\section{Skipper averaging with coloured amplifier noise}

A skipper CCD reads one charge packet $N$ times without destroying it. Each read subtracts the mean output over a pedestal window of length $\tau$ from the mean over the signal window of length $\tau$ that follows. Reads follow one another without a gap, so their period is $T=2\tau$. The packet is constant, and the amplifier noise is stationary with the two-sided spectrum
\begin{equation}
S(f)=S_0\left(1+\frac{f_c}{|f|}\right),
\end{equation}
referred to the input in electrons$^2$/Hz. Here $f_c$ is the noise corner.

\subsection{Filter and dimensional analysis}

The window means and their difference give
\begin{equation}
|H_1(f)|^2=\frac{4\sin^4(\pi f\tau)}{(\pi f\tau)^2}.
\end{equation}
Averaging adds $N$ copies delayed by multiples of $T$, each with weight $1/N$. The geometric sum of their phases yields
\begin{equation}
\sigma_N^2=\int_{-\infty}^{\infty}S(f)\,|H_1(f)|^2\,
\frac{\sin^2(\pi NfT)}{N^2\sin^2(\pi fT)}\,df .
\end{equation}
From $S_0$, $f_c$ and $\tau$ the one dimensionless group is $f_c\tau$, so $\sigma_N^2=(S_0/\tau)\,\Phi(N,f_c\tau)$. Since the variance is linear in $S$, $\Phi$ is linear in $f_c\tau$. The averaged read weights the noise by $\pm1/(N\tau)$ over a time $2N\tau$, so Parseval's theorem gives the white part $2S_0/(N\tau)$. Hence
\begin{equation}
\sigma_N^2=\frac{2S_0}{N\tau}\left(1+a_Nf_c\tau\right),\qquad
a_N=\frac1N\int_0^\infty\frac{\tan^2u\,\sin^2(2Nu)}{u^3}\,du,
\end{equation}
with $u=\pi f\tau$.

\subsection{Few reads and many reads}

For $N=1$ the integrand is $4\sin^4u/u^3$, and $a_1=4\ln2$.

For large $N$, the factor $\sin^2(\pi NfT)/[N\sin^2(\pi fT)]$ is a Fej\'er kernel, which tends to $T^{-1}\sum_k\delta(f-k/T)$. The product $S|H_1|^2$ is continuous, vanishes as $|f|$ at $f=0$ and falls as $f^{-2}$ at high frequency. Therefore
\begin{equation}
\sigma_N^2\simeq\frac1{NT}\sum_{k\ne0}S(k/T)\,|H_1(k/T)|^2 .
\end{equation}
For $T=2\tau$ the even harmonics vanish and the odd ones have $|H_1|^2=16/(\pi^2k^2)$. Summing $1/k^3$ over odd $k>0$ gives $7\zeta(3)/8$, so
\begin{equation}
a_\infty=\frac{14\,\zeta(3)}{\pi^2}.
\end{equation}

The correction follows from $\sin^2(2Nu)=(1-\cos4Nu)/2$. The zeros of $1-\cos4Nu$ cancel the double poles of $\tan^2u$ at $u_k=(k+\tfrac12)\pi$, so the path may run just above them. Split $1-\cos4Nu$ into the halves $(1-e^{\pm4iNu})/2$. Moving the half with $e^{-4iNu}$ below the poles contributes $4\pi N/u_k^3$ from each pole; after division by $2N$ these terms sum to $a_\infty$. The two halves then rotate to $u=\pm iy$, where both decay or stay bounded, and
\begin{equation}
a_N=a_\infty+\frac1{2N}\int_0^\infty\left(1-e^{-4Ny}\right)\frac{\tanh^2y}{y^3}\,dy .
\end{equation}
This holds for every $N\ge1$. Since $(1-e^{-4Ny})/N$ decreases with $N$, so does $a_N$. The small-$y$ behaviour $\tanh^2y/y^3\simeq1/y$ produces a logarithm:
\begin{equation}
a_N=a_\infty+\frac{\ln N+\kappa}{2N}+O(N^{-3}),
\end{equation}
\begin{equation}
\kappa=\ln4+\gamma+\int_0^1\left(\frac{\tanh^2y}{y^3}-\frac1y\right)dy+\int_1^\infty\frac{\tanh^2y}{y^3}\,dy ,
\end{equation}
where $\gamma$ is Euler's constant. Numerically $a_1=2.77$, $a_\infty=1.71$ and $\kappa=2.10$.

Thus $\sigma_N^2$ falls faster than $1/N$ from its single-read value, then approaches $1/N$ with a smaller coefficient. For two reads, $\sigma_2^2=(C_0+C_1)/2$, where $C_0$ is the variance of one read and $C_1$ the covariance of neighbours. Because $a_2<a_1$, $C_1$ is negative: neighbouring reads are anticorrelated.

Compared with $1/N$ scaling from a single read, the averaged variance falls lower as $N$ grows, and the gap widens with $f_c\tau$. The plot shows $N\sigma_N^2/\sigma_1^2$ for $f_c\tau$ fixed at 0.2, 1 and 4, with $a_N$ taken from the large-$N$ expansion. Each curve drops mostly over the first tens of reads and then levels off, where the $1/N$ law returns with its smaller coefficient.

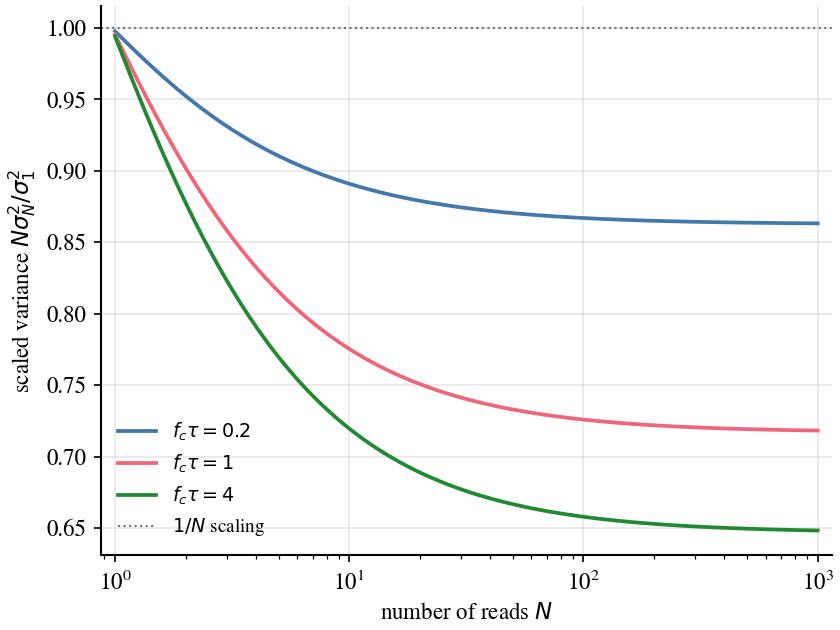

\subsection{Short and long windows}

At fixed $N$ the two limits are
\begin{equation}
\sigma_N^2\simeq
\begin{cases}
\dfrac{2S_0}{N\tau}\,(1+a_Nf_c\tau), & a_Nf_c\tau\ll1,\\[2ex]
\dfrac{2a_NS_0f_c}{N}\left(1+\dfrac1{a_Nf_c\tau}\right), & a_Nf_c\tau\gg1 .
\end{cases}
\end{equation}
Long windows thus reach a plateau independent of $\tau$. The white and $1/f$ parts are equal at $\tau_\times=1/(a_Nf_c)$. The same expressions give the limits of low and high $f_c$ at fixed $\tau$, while $S_0$ scales the variance linearly throughout.

At fixed total time $t=2N\tau$,
\begin{equation}
\sigma_N^2=\frac{4S_0}{t}\,(1+a_Nf_c\tau).
\end{equation}
Shortening $\tau$ while raising $N$ lowers both $a_N$ and $\tau$, and the variance tends to the white value $4S_0/t$.

\subsection{Numbers}

For $\tau=10\ \mu$s and $f_c=20$ kHz, $f_c\tau=0.2$. The crossover window is $18.0\ \mu$s for one read and $29.3\ \mu$s for $N\to\infty$, so white noise is the larger part at every $N$. An assumed single-read noise $\sigma_1=3$ electrons sets $S_0$, and
\begin{equation}
\sigma_N=\sigma_1\sqrt{\frac{1+a_Nf_c\tau}{N(1+a_1f_c\tau)}} .
\end{equation}
The large-$N$ expansion supplies $a_N$ in the rows after the first.

\begin{center}
\begin{tabular}{rccc}
$N$ & $a_N$ & $\sigma_N$ (electrons) & $\sigma_1/\sqrt N$ (electrons)\\
\hline
1 & $2.77$ & $3$ & $3$\\
$10$ & $1.93$ & $0.895$ & $0.949$\\
$100$ & $1.74$ & $0.279$ & $0.300$
\end{tabular}
\end{center}

The finite-$N$ term equals a fraction $p$ of the leading variance when
\begin{equation}
\frac{(\ln N+\kappa)f_c\tau}{2N}=p\,(1+a_\infty f_c\tau).
\end{equation}
For $p=1\%$ this crossover lies at $N\approx44$.

A target of $0.2$ electrons requires $N=195$ reads, which take $3.90$ ms. Scaling $\sigma_1$ as $1/\sqrt N$ would demand $225$ reads; the difference is the gain from anticorrelation in this model.